# Exponential ill-conditioning of the Slotboom continuity matrix

**Student:** My electron continuity matrix is symmetric and positive definite. Why should such a matrix be hard to solve accurately?

**Lecturer:** Symmetry and positivity set no limit on the ratio of its largest to its smallest eigenvalue. For a junction, that ratio grows exponentially with the potential drop. Here are the premises for a proof:

- The device is one-dimensional and in steady state. Electrons obey Boltzmann statistics and the Einstein relation $D_n=\mu_n V_T$, with $V_T=k_BT/q$ and constant $D_n$.
- The electrostatic potential $\varphi$ is known, and $\psi=\varphi/V_T$. The net recombination rate $R(x)$ is prescribed.
- The mesh is uniform, with nodes $x_0,\dots,x_M$ and spacing $h$. The electron density is fixed at the two contacts $x_0$ and $x_M$.

The electron current density is

$$J=-q\mu_n n\,\varphi'+qD_n n'=qD_n\,(n'-n\psi').$$

Define the Slotboom variable $u$ by $n=n_i e^{\psi}u$. Then $n'=n_i e^{\psi}(u'+\psi' u)$, the drift term cancels, and

$$J=qD_n n_i\,e^{\psi}u',\qquad J'=qR .$$

**Student:** The coefficient $e^\psi$ varies between nodes. Which value goes into the matrix? You could be creating the trouble by choosing a bad average.

**Lecturer:** Take $J$ constant and $\psi$ linear on each mesh interval, the Scharfetter–Gummel premises. Divide the current equation by $e^\psi$ and integrate from $x_i$ to $x_{i+1}$:

$$J_{i+1/2}\int_{x_i}^{x_{i+1}}e^{-\psi}\,dx=qD_n n_i\,(u_{i+1}-u_i).$$

Hence

$$J_{i+1/2}=\frac{qD_n n_i}{h}\,a_{i+1/2}\,(u_{i+1}-u_i),\qquad \frac1{a_{i+1/2}}=\frac1h\int_{x_i}^{x_{i+1}}e^{-\psi}\,dx .$$

With $\delta=\psi_{i+1}-\psi_i$, the integral gives

$$a_{i+1/2}=e^{(\psi_i+\psi_{i+1})/2}\,\frac{\delta/2}{\sinh(\delta/2)},$$

and the limit $\delta\to0$ is $a_{i+1/2}=e^{\psi_i}$. Since $1/a_{i+1/2}$ is the mean of $e^{-\psi}$ over the interval, $a_{i+1/2}$ lies between $e^{\psi_i}$ and $e^{\psi_{i+1}}$. In a flat region, any average of equal values returns that value, so the choice of average drops out there.

**Student:** Then write the matrix, including its sign.

**Lecturer:** Integrate $J'=qR$ over the cell of width $h$ around $x_i$, with $R$ represented by its nodal value $R_i$. This gives $J_{i+1/2}-J_{i-1/2}=qhR_i$. Multiply by $-h/(qD_n n_i)$:

$$-a_{i-1/2}u_{i-1}+(a_{i-1/2}+a_{i+1/2})u_i-a_{i+1/2}u_{i+1}=-\frac{h^2R_i}{D_n n_i}.$$

The known contact values $u_0$ and $u_M$ move to the right-hand side. What remains is $Au=b$ for the $M-1$ interior nodes, with

$$A_{ii}=a_{i-1/2}+a_{i+1/2},\qquad A_{i,i+1}=A_{i+1,i}=-a_{i+1/2}.$$

For any vector $v$, extended by $v_0=v_M=0$, collecting the terms of each interval gives

$$v^{\mathsf T}Av=\sum_{i=0}^{M-1}a_{i+1/2}\,(v_{i+1}-v_i)^2 .$$

Every $a_{i+1/2}$ is positive. The sum therefore vanishes only if all $v_i$ equal $v_0=0$, so $A$ is positive definite. Its condition number in the Euclidean norm is $\kappa(A)=\lambda_{\max}/\lambda_{\min}$.

**Student:** I can see that the diagonal entries will differ wildly. But diagonal entries are not eigenvalues.

**Lecturer:** They bound the eigenvalues. For a symmetric matrix, the Rayleigh quotient obeys

$$\lambda_{\min}\le\frac{v^{\mathsf T}Av}{v^{\mathsf T}v}\le\lambda_{\max}\qquad(v\ne0).$$

Insert the unit vector $e_k$, whose quotient is $A_{kk}$. Choosing $k$ at the largest diagonal entry gives $\lambda_{\max}\ge\max_k A_{kk}$. Choosing it at the smallest gives $\lambda_{\min}\le\min_k A_{kk}$. Both sides are positive, so division yields

$$\boxed{\;\kappa(A)\ \ge\ \frac{\max_k A_{kk}}{\min_k A_{kk}}\;}$$

**Student:** That still isn't an exponential of the potential drop. A diagonal entry mixes two intervals.

**Lecturer:** Add one premise about the profile. Let $\psi$ have its maximum $\psi_{\max}$ on a plateau on the n side and its minimum $\psi_{\min}$ on a plateau on the p side. Let each plateau contain an interior node together with both its neighbours. At these two nodes

$$A_{kk}=2e^{\psi_{\max}}\quad\text{and}\quad A_{kk}=2e^{\psi_{\min}} .$$

Every interval coefficient lies between $e^{\psi_{\min}}$ and $e^{\psi_{\max}}$, so these are the largest and smallest diagonal entries. With $\Delta\psi=\psi_{\max}-\psi_{\min}$ and $\Delta\varphi=V_T\Delta\psi$,

$$\kappa(A)\ge e^{\Delta\psi}=e^{\Delta\varphi/V_T}.$$

**Student:** I'll refine the mesh. Smaller intervals mean smaller potential steps.

**Lecturer:** Halve $h$ at fixed $\psi(x)$. The plateaus remain, and each still contains an interior node with both neighbours. The bound contains no $h$, so it stays where it was.

**Student:** A lower bound might miss the real growth. Could the true exponent be twice as large?

**Lecturer:** An upper bound rules that out. Let $L$ be the matrix $A$ with every $a_{i+1/2}$ replaced by 1. The quadratic form gives

$$e^{\psi_{\min}}\,v^{\mathsf T}Lv\ \le\ v^{\mathsf T}Av\ \le\ e^{\psi_{\max}}\,v^{\mathsf T}Lv .$$

The vectors $s_j=\sin(\pi mj/M)$, with $m=1,\dots,M-1$, vanish at both contacts and satisfy

$$2s_j-s_{j-1}-s_{j+1}=\left(2-2\cos\frac{\pi m}{M}\right)s_j=4\sin^2\!\left(\frac{\pi m}{2M}\right)s_j .$$

These are $M-1$ distinct eigenvalues of $L$, hence all of them. The smallest is $4\sin^2(\pi/2M)$ and the largest is $4\cos^2(\pi/2M)$. Minimising and maximising the Rayleigh quotient gives

$$\lambda_{\min}(A)\ge4e^{\psi_{\min}}\sin^2\frac{\pi}{2M},\qquad \lambda_{\max}(A)\le4e^{\psi_{\max}}\cos^2\frac{\pi}{2M},$$

and therefore

$$e^{\Delta\psi}\ \le\ \kappa(A)\ \le\ e^{\Delta\psi}\cot^2\frac{\pi}{2M}.$$

Because $\tan x\ge x$ for $0\le x<\pi/2$, the mesh factor is at most $(2M/\pi)^2$. At fixed $M$, the exponent is $\Delta\psi$, with no factor of two.

**Student:** Now connect this to doping. You haven't used equilibrium yet.

**Lecturer:** In equilibrium, choose the zero of potential so that $u=1$ everywhere. Then $n=n_i e^\psi$ and the hole density is $p=n_i^2/n=n_i e^{-\psi}$. Suppose that the dopants are fully ionised and the plateaus are neutral. On the n side, $n-n_i^2/n=N_D$, whose positive root is

$$n=\frac{N_D}{2}+\sqrt{\frac{N_D^2}{4}+n_i^2}\;>\;N_D .$$

The same equation for holes on the p side gives $p>N_A$, hence $n<n_i^2/N_A$ there. The ratio of the two electron densities is $e^{\Delta\psi}$, so

$$\kappa(A)\ \ge\ e^{\Delta\psi}\ >\ \frac{N_AN_D}{n_i^2}.$$

If the minority charge is dropped from the neutrality condition, the densities become $n=N_D$ and $p=N_A$, and $e^{\Delta\psi}$ equals $N_AN_D/n_i^2$.

**Student:** I could divide out the diagonal before solving. Doesn't that defeat your theorem?

**Lecturer:** It changes the matrix to which the theorem applies. With $G=\operatorname{diag}(A_{11},\dots,A_{M-1,M-1})$, the scaled matrix $S=G^{-1/2}AG^{-1/2}$ has unit diagonal. The diagonal bound then reads $\kappa(S)\ge1$. It neither shows that $S$ is ill-conditioned nor proves that $S$ is well-conditioned. The exponential bound belongs to the unscaled $A$.

**Student:** And what does a large $\kappa(A)$ do to the solution?

**Lecturer:** Let $b$ lie along the eigenvector of $\lambda_{\max}$ and a perturbation $\delta b$ along that of $\lambda_{\min}$. Then $u=b/\lambda_{\max}$ and $\delta u=\delta b/\lambda_{\min}$, so

$$\frac{\lVert\delta u\rVert}{\lVert u\rVert}=\kappa(A)\,\frac{\lVert\delta b\rVert}{\lVert b\rVert}.$$

For this right-hand side, the condition number is the amplification of the relative error.

**Student:** Put numbers on it: a silicon junction with equal doping on both sides.

**Lecturer:** Take $T=$ 300 K and $N_A=N_D=$ 10¹⁷ cm$^{-3}$. The compiled band gap is $E_g=$ 1.12 eV (Dahvyd Wing 2021), and the compiled static dielectric constant is $\varepsilon_r=$ 11.7 (Ioffe Institute). I assume effective densities of states $N_c=$ 3 × 10¹⁹ cm$^{-3}$ and $N_v=$ 2 × 10¹⁹ cm$^{-3}$, so the results below belong to this model. Boltzmann statistics give

$$n_i=\sqrt{N_cN_v}\,e^{-E_g/(2k_BT)},$$

which is 9.58 × 10⁹ cm$^{-3}$.

For the profile, use the depletion approximation: no carriers within a distance $w$ of the junction, and majority density equal to doping beyond it. Then $\Delta\psi=\ln(N_AN_D/n_i^2)=$ 32.3, a potential drop of 0.836 V. With $s=x/w$ limited to $-1\le s\le1$, the potential is

$$\psi=\frac{\Delta\psi}{2}\,s\,(2-|s|).$$

It joins the plateaus with zero slope. On the depleted n side, $\psi''=-\Delta\psi/w^2$, and Poisson's equation $\varepsilon_r\varepsilon_0V_T\psi''=-qN_D$ fixes

$$w=\sqrt{\frac{\varepsilon_r\varepsilon_0V_T\,\Delta\psi}{qN_D}},$$

or 73.5 nm. The p side follows by antisymmetry.

**Student:** Does your mesh really contain the two plateau nodes?

**Lecturer:** Use $M=$ 20 intervals of 20 nm, with the junction at the middle node. The first and last interior nodes have their inner neighbours at distance $8h$ from the junction. Here $w<8h$, so both nodes and all their neighbours lie on plateaus.

Position $x$, measured from the junction, is the horizontal coordinate for the diagonal entries $A_{kk}$ and the curve $2e^{\psi(x)}$, at $T=$ 300 K, $N_A=N_D=$ 10¹⁷ cm$^{-3}$ and $h=$ 20 nm. The entries follow the curve on the two plateaus and climb steeply between them. The ratio of the two plateau levels is the lower bound on $\kappa(A)$.

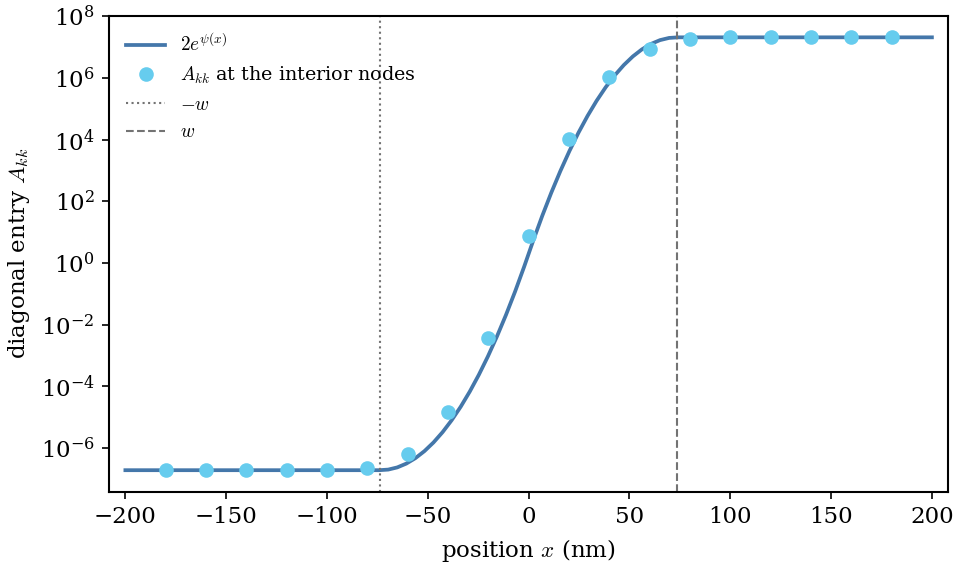

| Quantity | Value |
|---|---:|
| Smallest diagonal entry of $A$ | 1.92 × 10⁻⁷ |
| Largest diagonal entry of $A$ | 2.09 × 10⁷ |
| Lower bound on $\kappa(A)$ | 1.09 × 10¹⁴ |
| Upper bound on $\kappa(A)$ | 1.76 × 10¹⁶ |

Now perturb $b$ by a relative amount $2^{-53}$, the unit roundoff of binary64 arithmetic, in the directions just described. The relative change in $u$ is at least $2^{-53}N_AN_D/n_i^2$, which is 1.21 percent.